Dear colleague,

The density of oxygen vacancies in your annealed SrTiO$_3$ varies as the $-1/6$ power of the oxygen pressure if, in equilibrium, the vacancies are doubly charged and neutralised locally by their own nondegenerate electrons, and both species are dilute and noninteracting. I derive this law below, then the corrections and crossovers that bound it, and finally the $-1/10$ power that replaces it in a strongly charged surface plane.

\paragraph{Premises and the law.}
Take a crystal of fixed volume with immobile cations, in equilibrium at temperature $T$ with ideal oxygen gas of partial pressure $p$. By a vacuum anneal I mean one that has reached this equilibrium at a small, fixed $p$, with no hydrogen in the crystal. Write $P=p/p^\circ$ with $p^\circ=1 \times 10^{5}$ Pa, $k$ for Boltzmann's constant and $q$ for the elementary charge. With a dot and a prime marking charges $+q$ and $-q$ relative to the perfect lattice, the reduction reaction is
\begin{equation}
\mathrm{O_O^{\times}}\rightleftharpoons \mathrm{V_O^{\bullet\bullet}}+2e'+\tfrac12\,\mathrm{O_2}.
\end{equation}
Let $c=[\mathrm{V_O^{\bullet\bullet}}]$ and $n$ be the densities of vacancies and electrons. I neglect holes throughout, and take the vacancies and electrons to be dilute and noninteracting. Their chemical potentials are then standard values plus $kT\ln(c/N_O)$ and $kT\ln(n/N_e)$, and that of the gas is a standard value plus $kT\ln P$. A cubic perovskite cell of edge $a$ gives the oxygen site density $N_O=3/a^3$. Free electrons in a parabolic band of mass $m^*$ have $N_e=2(m^*kT/2\pi\hbar^2)^{3/2}$. Electrons localised independently on titanium sites, with either spin, have $N_e=2/a^3$. Balancing the chemical potentials gives
\begin{equation}\label{eq:mass}
c\,n^2P^{1/2}=K,\qquad K=N_ON_e^2\exp\left(\frac{\Delta s}{k}-\frac{\Delta h}{kT}\right),
\end{equation}
where I take the standard enthalpy $\Delta h$ and entropy $\Delta s$ to be independent of $T$.

The combination $KP^{-1/2}$ has the dimension of a density cubed. If the neutrality condition brings in no further density, $c$ must be proportional to its cube root. Local neutrality, $n=2c$, fixes the coefficient:
\begin{equation}\label{eq:law}
c_0=\left(\frac K4\right)^{1/3}P^{-1/6},\qquad n_0=2c_0 .
\end{equation}
The exponent is one half, for the half molecule released, divided by three, for the independent particles left in the solid.

For any quantity $X$, define the pressure exponent and the apparent activation energy by
\begin{equation}
m_X=-\left(\frac{\partial\ln X}{\partial\ln P}\right)_T,\qquad
Q_X=kT^2\left(\frac{\partial\ln X}{\partial T}\right)_P .
\end{equation}
The reduction enthalpy is the van 't Hoff slope $\Delta H=Q_K$, so
\begin{equation}
m_{c_0}=\tfrac16,\qquad Q_{c_0}=\tfrac13\Delta H .
\end{equation}
For localised electrons $\Delta H=\Delta h$. For free electrons $N_e^2\propto T^3$, and $\Delta H=\Delta h+3kT$.

\paragraph{The dimensionless groups.}
With a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the charges define a Debye length $\lambda$. The densities weighted by squared charge numbers add up to $4c_0+n_0=6c_0$, so
\begin{equation}
\lambda=\left(\frac{\varepsilon kT}{6q^2c_0}\right)^{1/2}.
\end{equation}
A net acceptor density $A$, a trapping constant $K_1$ and a surface length $\ell$, each defined below, join $N_e$ in forming four groups:
\begin{equation}
\alpha=\frac{A}{2c_0},\qquad \beta=\frac{2c_0}{K_1},\qquad
\delta=\frac{2c_0}{N_e},\qquad \sigma=\frac{\ell}{\lambda}.
\end{equation}
At fixed temperature $\alpha\propto P^{1/6}$, $\beta$ and $\delta$ vary as $P^{-1/6}$, and $\sigma\propto P^{-1/12}$. I switch on one group at a time and place each crossover where that group has magnitude one. With $x=c/c_0$ and $y=n/n_0$, Eq.~\eqref{eq:mass} reads $xy^2=1$.

\paragraph{A model of your anneal.}
Take $T=1200$ K and $p=1 \times 10^{-7}$ Pa. I use the compiled room-temperature lattice constant $a=3.905$~\AA\ (Zhang 2017) unchanged at this temperature. I assume free electrons with $m^*=4\,m_e$, together with $\Delta h=5.5$ eV, $\Delta s=10\,k$ and a temperature-independent $\varepsilon_r=100$. The results that rest on these and later assumed values belong to the model, not to the material.

The densities of sites and states are $N_O=5.04 \times 10^{22}$ cm$^{-3}$ and $N_e=1.61 \times 10^{21}$ cm$^{-3}$, which give
\begin{equation}
c_0=1.79 \times 10^{17}\ \mathrm{cm^{-3}},\qquad
Q_{c_0}=1.94\ \mathrm{eV},\qquad
\lambda=23.1\ \mathrm{nm}.
\end{equation}
To double $c_0$ you must either divide the pressure by $2^6$ or heat by $46$ K. Localised electrons with the same $\Delta h$ and $\Delta s$ would give $c_0=1.36 \times 10^{18}$ cm$^{-3}$ and $Q_{c_0}=1.83$ eV.

\paragraph{Background doping.}
Let $A$ be a fixed density of singly ionised acceptors minus that of singly ionised donors. Neutrality becomes $n+A=2c$, or $y=x-\alpha$, so that
\begin{equation}\label{eq:dope}
x(x-\alpha)^2=1,\qquad x>\alpha .
\end{equation}
Expanding the form $x=\alpha+x^{-1/2}$ about $x=1$ gives, for $|\alpha|\ll1$,
\begin{equation}
x=1+\tfrac23\alpha+\tfrac19\alpha^2+\dots,\qquad y=1-\tfrac13\alpha+\dots
\end{equation}
For $\alpha\gg1$ the acceptors hold $c$ near $A/2$. Iterating $y=(\alpha+y)^{-1/2}$ gives
\begin{equation}
n=\left(\frac{2K}{A}\right)^{1/2}P^{-1/4}\left(1-\frac{1}{2\alpha^{3/2}}+\dots\right).
\end{equation}
For $\alpha\ll-1$ the donors hold $n$ near $|A|$. Iterating $x=(|\alpha|+x)^{-2}$ gives
\begin{equation}
c=\frac{K}{A^2}\,P^{-1/2}\left(1-\frac{2}{|\alpha|^3}+\dots\right).
\end{equation}
Between these limits, differentiating Eq.~\eqref{eq:mass} with $dn=2\,dc$ yields
\begin{equation}
m_c=\frac{y}{2(2x+y)},\qquad m_n=\frac{x}{2(2x+y)}.
\end{equation}
Both densities depend on $T$ and $P$ through the single combination $KP^{-1/2}$. Hence $Q_c=2m_c\Delta H$ and $Q_n=2m_n\Delta H$, and the two slopes of either density give you $\Delta H$ without knowledge of $A$.

An assumed $A=1 \times 10^{17}$ cm$^{-3}$ makes $\alpha=0.280$. Equation~\eqref{eq:dope} then gives $x=1.195$, against $1.195$ from the three-term series, with $m_c=0.138$ and $m_n=0.181$. You reach the crossover by raising the pressure to $p_\alpha=p\,\alpha^{-6}=2.1 \times 10^{-4}$ Pa, or by cooling in equilibrium at the original pressure to $1123$ K.

\paragraph{Electron trapping.}
Now let a vacancy bind at most one electron, of either spin, with binding energy $E_b$. The singly charged vacancies have density
\begin{equation}
c_1=\frac{c\,n}{K_1},\qquad K_1=\tfrac12N_e\,e^{-E_b/kT}.
\end{equation}
Since $c/c_0=y^{-2}$ and $c_1/c_0=\beta/y$, the neutrality condition $n=2c+c_1$ and the total $x_t=(c+c_1)/c_0$ become
\begin{equation}\label{eq:trap}
y^3=1+\tfrac12\beta y,\qquad x_t=2y-y^{-2}.
\end{equation}
For $\beta\ll1$ we have $y=1+\beta/6+\dots$ and $x_t=1+2\beta/3+\dots$. For $\beta\gg1$, put $s=(\beta/2)^{1/2}$, so that
\begin{equation}
y=s+\frac{1}{2s^2}-\frac{3}{8s^5}+\dots
\end{equation}
The terms in $s^{-2}$ cancel in $x_t$, leaving $x_t=2s+1/(4s^5)+\dots$, or
\begin{equation}
c+c_1=\left(\frac{K}{K_1}\right)^{1/2}P^{-1/4}\left(1+\beta^{-3}+\dots\right).
\end{equation}
Each half molecule now leaves two independent particles, and the exponent is $1/4$. In this limit $n$ also varies as $P^{-1/4}$, as it does under acceptor control. The vacancy density tells the two cases apart: it follows $n$ under trapping and approaches a constant under acceptor control.

An assumed $E_b=0.3$ eV gives $\beta=0.00809$, and Eq.~\eqref{eq:trap} puts the total $0.54$\% above $c_0$. The crossover lies at $p_\beta=p\,\beta^6=2.8 \times 10^{-20}$ Pa. For free electrons $Q_\beta=\Delta h/3-E_b-kT/2$, which is $1.48$ eV here. Because it is positive, heating at fixed pressure raises the equilibrium ratio $c_1/c=\beta y$: the electron density grows faster than $K_1$.

With acceptors and traps both present, the one-sixth law needs $p_\beta\ll p\ll p_\alpha$. The ratio of these bounds,
\begin{equation}
\frac{p_\alpha}{p_\beta}=(\alpha\beta)^{-6}=\left(\frac{K_1}{A}\right)^6,
\end{equation}
is independent of $\Delta h$ and $\Delta s$, and spans $15.9$ decades in the model.

Over how much of this window is the exponent really close to $1/6$? The plot shows the pressure exponent of the total vacancy density at $T=1200$ K with nondegenerate electrons, once with traps alone ($E_b=0.3$ eV) and once with acceptors alone ($A=1 \times 10^{17}$ cm$^{-3}$). Traps raise it towards $1/4$ at low pressure and acceptors lower it towards zero at high pressure, and both crossovers are so broad that it stays near $1/6$ only several decades inside $p_\beta$ and $p_\alpha$.

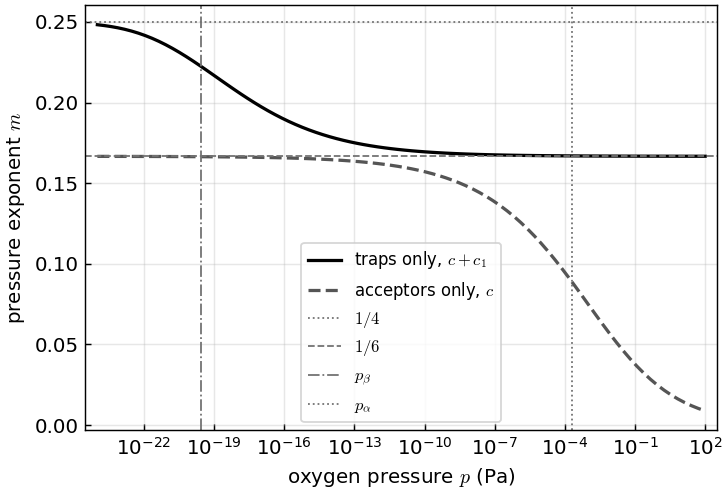

\paragraph{Degeneracy and crowding.}
For free electrons of any degeneracy, $u=n/N_e=\mathcal F_{1/2}(\eta)$. Here $\eta$ is the Fermi level above the band edge in units of $kT$, and the Fermi--Dirac integral is normalised to approach $e^\eta$ as $\eta\to-\infty$. In Eq.~\eqref{eq:mass}, $N_ee^\eta$ replaces $n$. With $n=2c$ this gives
\begin{equation}
u\,e^{2\eta}=\delta^3,\qquad u=\delta x .
\end{equation}
For $\delta\ll1$, inverting $u=e^\eta-2^{-3/2}e^{2\eta}+\dots$ gives $e^{2\eta}=u^2(1+u/\sqrt2+\dots)$, whence
\begin{equation}
x=1-\frac{\delta}{3\sqrt2}+\dots
\end{equation}
For $\ln\delta\gg1$, with $c\ll N_O$ retained as a premise, use $u\simeq4\eta^{3/2}/(3\sqrt\pi)$ and iterate $\eta=\frac32\ln\delta-\frac12\ln u$:
\begin{equation}
u=u_\infty\left(1-\frac{\ln u_\infty}{2\ln\delta}+\dots\right),\qquad
u_\infty=\frac{4}{3\sqrt\pi}\left(\tfrac32\ln\delta\right)^{3/2}.
\end{equation}
The power of pressure has become a power of its logarithm. The model has $\delta=2.22 \times 10^{-4}$, with the crossover at $p\,\delta^6=1.2 \times 10^{-29}$ Pa. Since $\beta=2\delta\,e^{E_b/kT}>\delta$, you meet trapping before degeneracy on lowering the pressure if the trap is present.

For localised electrons, at most one per titanium site, $n/(1-na^3)$ replaces $n$ in Eq.~\eqref{eq:mass}. Then $x^3=(1-2\delta x)^2$, so $x=1-4\delta/3+\dots$ at small $\delta$, and $n$ is bounded by $1/a^3$ at large $\delta$. Likewise, exclusion on the oxygen sites replaces $c$ by $c/(1-c/N_O)$ and gives $x=1-c_0/(3N_O)+\dots$, a relative shift of magnitude $1.2 \times 10^{-6}$ in the model.

The premise of noninteracting charges can be tested with the Bjerrum length $b=q^2/(4\pi\varepsilon kT)$. For classical charges with $b\ll\lambda$, the Debye--H\"uckel limiting law gives the activity coefficient $\exp(-Z^2b/2\lambda)$ for charge number $Z$. One vacancy and two electrons multiply the left side of Eq.~\eqref{eq:mass} by $\exp(-3b/\lambda)$, so $x=1+b/\lambda$ to first order. The model has $b/\lambda=0.0060$. Of all its bulk corrections, the acceptor term is the largest.

\paragraph{The charged surface plane.}
Let an undoped crystal fill $z>0$, with dilute, nondegenerate carriers and no trapping. Its outermost plane, taken as TiO$_2$, has $N_s=2/a^2$ oxygen sites per unit area. Vacancies there remain doubly charged, and their formation free energy is lower than in the bulk by a constant $E_s$. I assume no other surface charge and no field in the vacuum.

Treat the electrostatic potential $\phi$ in a continuum mean field, with $\psi=q\phi/kT$ vanishing deep inside and equal to $\psi_s$ at $z=0$. The Boltzmann distributions, and the areal density $\Gamma\ll N_s$ of vacancies in the outermost plane, are
\begin{equation}\label{eq:sheet}
c=c_0e^{-2\psi},\quad n=n_0e^{\psi},\quad
\Gamma=c_0\ell\,e^{-2\psi_s},\quad \ell=\frac{N_s}{N_O}e^{E_s/kT}.
\end{equation}
The product $cn^2$ is the same at every depth, so mass action survives while local neutrality is lost. Poisson's equation and its first integral are
\begin{equation}
\lambda^2\psi''=\tfrac13\left(e^\psi-e^{-2\psi}\right),\qquad
\lambda^2\psi'^2=\tfrac13G(\psi),
\end{equation}
with $G(\psi)=2e^\psi+e^{-2\psi}-3$. Gauss's law, $2q\Gamma=-\varepsilon\phi'(0)$, gives $\Gamma=c_0\lambda\sqrt{3G(\psi_s)}$. Equating this to $\Gamma$ in Eq.~\eqref{eq:sheet} leaves
\begin{equation}\label{eq:sigma}
\sigma=e^{2\psi_s}\sqrt{3G(\psi_s)} .
\end{equation}
The right side rises monotonically from zero for $\psi_s>0$, so there is one positive root.

For $\sigma\ll1$, $G\simeq3\psi_s^2$ and $\psi_s\simeq\sigma/3$. Therefore
\begin{equation}
\Gamma=c_0\ell\left(1-\tfrac23\sigma+\dots\right),
\end{equation}
and the plane inherits the one-sixth law, with $Q_\Gamma\to\Delta H/3-E_s$. For $\sigma\gg1$, $G\simeq2e^{\psi_s}(1-\frac32e^{-\psi_s})$ and to leading order $e^{\psi_s}=(\sigma^2/6)^{1/5}$. One iteration gives
\begin{equation}
\Gamma=6^{2/5}c_0\,\ell^{1/5}\lambda^{4/5}
\left[1-\frac35\left(\frac{6}{\sigma^2}\right)^{1/5}+\dots\right].
\end{equation}
Since $\lambda\propto c_0^{-1/2}$, the leading term varies as $c_0^{3/5}$, that is, as $P^{-1/10}$.

For the whole range, Eq.~\eqref{eq:sigma} gives $d\ln\sigma/d\psi_s=2+w$, where $w=(e^{\psi_s}-e^{-2\psi_s})/G(\psi_s)$. Using $m_\sigma=1/12$ and $Q_\sigma=\Delta H/6-E_s-kT/2$ in Eq.~\eqref{eq:sheet}, I find
\begin{equation}\label{eq:slopes}
m_\Gamma=\frac16\,\frac{1+w}{2+w},\qquad
Q_\Gamma=\frac{\Delta H}{3}-E_s-\frac{2Q_\sigma}{2+w}.
\end{equation}
The quantity $w$ diverges as $\psi_s\to0$ and tends to $1/2$ at large $\psi_s$. It exceeds $1/2$ throughout, because $w-\frac12=3(1-e^{-2\psi_s})/2G$. Thus $m_\Gamma$ lies between $1/10$ and $1/6$, and at large $\sigma$ the activation energy tends to $(\Delta H-E_s+2kT)/5$.

The crossover $\sigma=1$ falls at $E_s=kT\ln(\lambda N_O/N_s)$, which is $0.464$ eV in the model. Three assumed values of $E_s$ give the following solutions of Eqs.~\eqref{eq:sigma} and \eqref{eq:slopes}.
\begin{center}
\begin{tabular}{cccccc}
\hline
$E_s$ (eV) & $\sigma$ & $\psi_s$ & $\Gamma$ (cm$^{-2}$) & $m_\Gamma$ & $Q_\Gamma$ (eV)\\
\hline
$0.2$ & $0.0780$ & $0.0248$ & $3.06 \times 10^{10}$ & $0.163$ & $1.70$\\
$0.5$ & $1.42$ & $0.281$ & $3.34 \times 10^{11}$ & $0.136$ & $1.28$\\
$1.0$ & $179$ & $1.77$ & $2.12 \times 10^{12}$ & $0.104$ & $1.00$\\
\hline
\end{tabular}
\end{center}
In the last row $\Gamma/N_s=0.0016$ and $n/N_e=0.0013$ at the surface, so both species remain dilute. At large $\sigma$ the permittivity enters as $\Gamma\propto\varepsilon^{2/5}$. Replacing my assumed $\varepsilon_r$ by the compiled room-temperature static value $310$ (Hong 2013) multiplies $\Gamma$ in that row by $1.52$ and gives $m_\Gamma=0.105$.

If your signal counts vacancies in the outermost plane, an exponent between $1/10$ and $1/6$ is therefore compatible with dilute, doubly charged vacancies in an undoped crystal. Tripling the activation energy of the last row would give you $3.00$ eV, whereas the model's reduction enthalpy is $5.81$ eV. The rule $\Delta H=3Q_c$ applies at depths large compared with $\lambda$, under the premise of negligible holes and with $|\alpha|$, $\beta$, $\delta$, $c_0/N_O$ and $b/\lambda$ all small.